# Guiding a jogged line with a weakly ordered copolymer

Dear colleague,

Your jogged lines ask the copolymer for two things at once: a periodic stripe, which it favours, and an abrupt sidestep, which it resists. The best guide for a given strength follows mode by mode, and when the weight placed on guide strength is small, the width of an isolated jog varies to leading order as the eighth root of that weight.

## The guide that minimises the cost

Take a laterally uniform, isotropic film in its disordered state, swollen with solvent. Let $\psi(\mathbf r)$ be the mean composition deviation, uniform through the thickness, and $h(\mathbf r)$ the guide field, in units of $k_BT$ per reference volume. The premise is linear response,

$$\psi(\mathbf q)=S(q)\,h(\mathbf q),\qquad \frac1{S(q)}=g(q)=\tau+\kappa\left(\frac{q^2}{q_0^2}-1\right)^2 ,$$

with $\tau,\kappa>0$ and $q_0=2\pi/L$. The silicon-containing block and the solvent enter this model through the period $L$ and the coefficients $\tau$ and $\kappa$.

For a target $T$ of zero mean, minimise $\sum_{\mathbf q}\left(|T-Sh|^2+m|h|^2\right)$ with $m>0$. Completing the square in each mode gives

$$|T-Sh|^2+m|h|^2=(S^2+m)\left|h-\frac{ST}{S^2+m}\right|^2+\frac{m|T|^2}{S^2+m}.$$

The unique minimum and its remaining pattern error are therefore

$$h=\frac{S\,T}{S^2+m},\qquad T-\psi=\frac{m\,T}{S^2+m}=\frac{mg^2}{1+mg^2}\,T .$$

The fractional error rises with $g$, hence with the distance of $q^2$ from $q_0^2$. The absolute error also carries the target's own amplitude $T(\mathbf q)$.

The gain $h/T=g/(1+mg^2)$ is largest at $g=1/\sqrt m$, where it equals $1/(2\sqrt m)$. At that same point half of the target amplitude is missing.

## What a jog asks for

Let the lines run along $y$ with period $L$, and let them step sideways by $d$, with $0<d<L/2$, alternately right and left. With $s(y)=\pm1$ a square wave of period $P$ and $\varphi_0=\pi d/L$, the target is

$$T=A\cos\left[q_0x-\varphi_0s(y)\right]=A\left[\cos\varphi_0\cos q_0x+\sin\varphi_0\,s(y)\sin q_0x\right],$$

$$s(y)=\frac4\pi\sum_{n\ \mathrm{odd}}\frac{\sin(nk_1y)}{n},\qquad k_1=\frac{2\pi}{P}.$$

A harmonic of wave number $k$ along the line has $q^2=q_0^2+k^2$, so that $g=\tau+\kappa(k/q_0)^4$. The jog leaves the peak slowly, with a fourth power.

Without regularisation, $m\to0$, the guide is $h=gT$. For an isolated sharp jog its squared strength contains $\int k^8\,dk/k^2$, which diverges at large $k$. A finite $m$ removes this divergence.

## Dimensional analysis

Treat the units of $h$ and $\psi$ as independent. Then $\tau$ and $\kappa$ have the unit of $h/\psi$, and $m$ has that of $(\psi/h)^2$. The invariant combinations are

$$a=\sqrt m\,\tau,\qquad \ell=\frac1{q_0}\left(\frac\kappa\tau\right)^{1/4},$$

the second being a length. Each jog harmonic is multiplied by

$$f(k)=\frac{1}{1+a^2\left[1+(k\ell)^4\right]^2}.$$

Thus $\psi/A$ depends on $a$, $\varphi_0$, $q_0x$, $y/\ell$ and $P/\ell$. Changing $\kappa$ at fixed $\tau$ and $m$ rescales $\ell$ as $\kappa^{1/4}$ and leaves $a$ alone.

For $a<1$, half of a harmonic is lost at

$$k_*=\frac1\ell\left(\frac1a-1\right)^{1/4}=\frac{a^{-1/4}}{\ell}\left[1-\frac a4+O(a^2)\right].$$

For $a>1$ every harmonic loses more than half, the straight line included.

## Weight on the guide: small and large $a$

For one isolated jog, $s(y)=(2/\pi)\int_0^\infty dk\,\sin(ky)/k$. The filtered profile has plateaus $\pm1/(1+a^2)$ and central slope $(2/\pi)\int_0^\infty f\,dk$. Define the jog width $w$ as the distance over which the central tangent runs from one plateau to the other.

To do the integral, set $v=k\ell$ and write

$$f=\frac1a\,\mathrm{Im}\,\frac{1}{1-i/a+v^4},\qquad \int_0^\infty\frac{dv}{c+v^4}=\frac{\pi}{2\sqrt2}\,c^{-3/4}.$$

The second formula holds for $\mathrm{Re}\,c>0$ on the principal branch. The result is

$$w=2\sqrt2\,\ell\,\frac{a^{1/4}(1+a^2)^{-5/8}}{\sin\left[\frac34\arctan(1/a)\right]} .$$

**Small $a$.** Expansion gives

$$w=8\sin\frac\pi8\;\ell a^{1/4}\left[1+\frac34(\sqrt2-1)\,a+O(a^2)\right].$$

Since $\ell a^{1/4}=\kappa^{1/4}m^{1/8}/q_0$, the leading width does not contain $\tau$. Moving closer to the ordering point at fixed $m$, $\kappa$ and $L$ then leaves the leading jog width unchanged.

**Large $a$.** Here $h\simeq ST/m$, and

$$w=\frac{8\sqrt2}{3}\,\ell\left[1-\frac{19}{96\,a^2}+O(a^{-4})\right].$$

The width saturates while the contrast falls as $1/a^2$. At fixed $\kappa$ and $L$, this limiting width varies as $\tau^{-1/4}$.

The two leading laws meet at $a_c=\left[\sqrt2/(3\sin(\pi/8))\right]^4$, which is 2.30.

$a$ is varied from 0.01 to 100 in the plot of the isolated-jog width $w/\ell$, a ratio that depends on no other parameter. The full result follows the leading small-$a$ law on the left and levels off at the large-$a$ limit on the right, with the changeover around $a_c$.

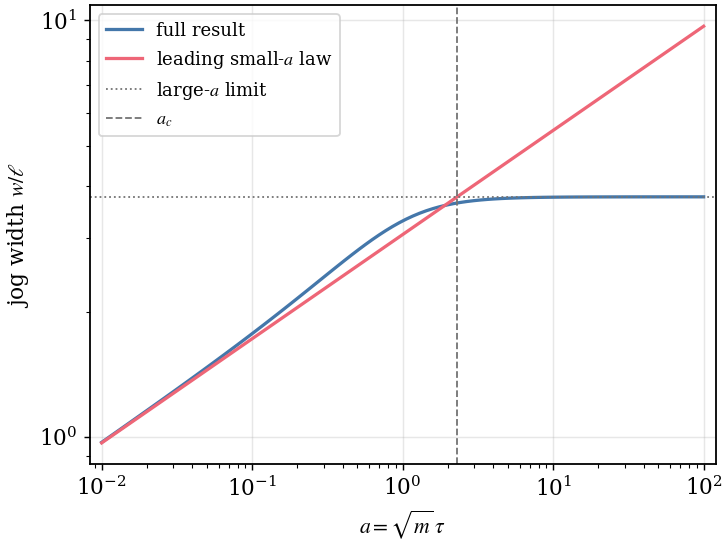

## Jog height

Let $\sigma(y)$ be the filtered jog profile divided by its plateau. The line centre sits at phase $\varphi(y)=\arctan[\tan\varphi_0\,\sigma(y)]$. Its central tangent covers the full step $d$ over the distance

$$w_d=w\,\frac{\varphi_0}{\tan\varphi_0}=w\left[1-\frac{\varphi_0^2}{3}+O(\varphi_0^4)\right].$$

At the jog centre $\sigma=0$, and the stripe contrast is $\cos\varphi_0$ times its value far away. As $d\to L/2$, put $\eta=\pi/2-\varphi_0$. Then $w_d\simeq(\pi/2)\,\eta\,w$ and the relative contrast is $\simeq\eta$: the step in line position sharpens because the stripe itself fades there. The contrast loss reaches one half at $\varphi_0=\pi/3$, that is, $d=L/3$.

## Jog spacing

For distant jogs, the correction comes from the neighbours' tails. The poles of $f$ lie at $v^4=-1\pm i/a$. Those nearest the real axis set the decay $\exp(-|y|/\lambda)$ of the oscillating tail, with

$$\lambda=\frac{\ell\,(1+a^{-2})^{-1/8}}{\sin\left\{\frac14\left[\pi-\arctan(1/a)\right]\right\}} .$$

Jogs are a distance $P/2$ apart, so their mutual corrections decay as $\exp[-P/(2\lambda)]$.

For close jogs, with $k_1\ell$ large compared with both 1 and $a^{-1/4}$, the fundamental is multiplied by

$$f(k_1)\simeq\frac{1}{a^2(k_1\ell)^8}\left[1-\frac{2}{(k_1\ell)^4}-\frac{1}{a^2(k_1\ell)^8}\right].$$

It dies as $P^8$. For $a<1$ the crossover is $P_*=2\pi/k_*$, where half of the fundamental survives.

## A pitch away from the peak

Now take straight lines with wave number $q_0(1+\delta)$. For small $\delta$, $g\simeq\tau+4\kappa\delta^2$, and the fractional error grows from $a^2/(1+a^2)$ by

$$\frac{2a^2}{(1+a^2)^2}\,\frac{4\kappa\delta^2}{\tau}.$$

The mismatch term equals $\tau$ at $|\delta|=\frac12\sqrt{\tau/\kappa}$ in this quadratic approximation. For large positive $\delta$, $g\simeq\kappa\delta^4$ and the fractional error tends to 1 as $1-1/(m\kappa^2\delta^8)$. For $a<1$ and a pitch shorter than $L$, half the line amplitude is lost at

$$\delta_*=\sqrt{1+\sqrt{\frac{m^{-1/2}-\tau}{\kappa}}}-1 .$$

Compare a small extra wave number $p$ in the two directions. Across the lines it raises $g$ by $4\kappa(p/q_0)^2$ at leading order; along them, by $\kappa(p/q_0)^4$. A gentle jog is cheaper to impose than an equally gentle change of pitch.

## The price of a sharper jog

Take $\tau\to0$ at fixed $m$, and write $k_0=q_0(m\kappa^2)^{-1/8}$. Let $E$ and $G$ be the squared pattern error and squared guide strength of one isolated jog, integrated along $y$, with the common factor $A^2\sin^2\varphi_0/2$ removed. With $u=k/k_0$, Parseval's theorem gives

$$E=\frac{4}{\pi k_0}\int_0^\infty\frac{u^{14}\,du}{(1+u^8)^2}=\frac{7}{16\,k_0\sin(\pi/8)},$$

$$G=\frac{4}{\pi mk_0}\int_0^\infty\frac{u^{6}\,du}{(1+u^8)^2}=\frac{1}{16\,mk_0\sin(\pi/8)} .$$

Hence $E=7mG$, with $E\propto m^{1/8}$ and $G\propto m^{-7/8}$. Eliminating $m$ at fixed $\kappa$ and $L$ leaves

$$E\propto G^{-1/7}.$$

Halving the jog width also halves $E$. It requires $m$ to fall by $2^8$ and $G$ to rise by $2^7$.

## Numbers for a model film

For a model swollen, silicon-containing copolymer I assume $L=$ 20 nm, $\tau=$ 0.05 and $\kappa=$ 1. The target has $d=$ 5 nm, $P=$ 200 nm and $A=$ 0.1; the chosen weight is $m=$ 4. These inputs give:

| Quantity | Value |
|---|---|
| $a$ | 0.100 |
| $\ell$ | 6.73 nm |
| Isolated-jog width $w$ | 11.9 nm |
| Width from the full series at this $P$ | 11.9 nm |
| Line-position width $w_d$ | 9.36 nm |
| Relative contrast at the jog centre | 0.707 |
| Tail length $\lambda$ | 9.32 nm |
| Half-response jog period $P_*$ | 24.4 nm |
| Half-response pitch shift $\delta_*$ | 0.293 |
| Largest gain $h/T$ | 0.250 |
| Guide amplitude of the $\cos q_0x$ term | 0.00350 |

The model is on the small-$a$ side of the crossover, and its jog is narrower than one line period. Varying $m$ at the same $\tau$, $\kappa$ and $L$ gives:

| $a$ | $m$ | Fractional error of the straight line | $w$ (nm) | Leading small-$a$ law (nm) |
|---|---|---|---|---|
| 0.01 | 0.0400 | 1.00 × 10⁻⁴ | 6.54 | 6.52 |
| 0.1 | 4 | 0.00990 | 11.9 | 11.6 |
| 1 | 400 | 0.500 | 22.2 | 20.6 |
| 10 | 40000 | 0.990 | 25.3 | 36.6 |

The large-$a$ limit of the width is 25.4 nm. To plan your own film, first determine $\tau$, $\kappa$ and $L$ in one set of field units. Then choose $m$ from the permitted jog width, and check the resulting gain against the strength your guide can supply.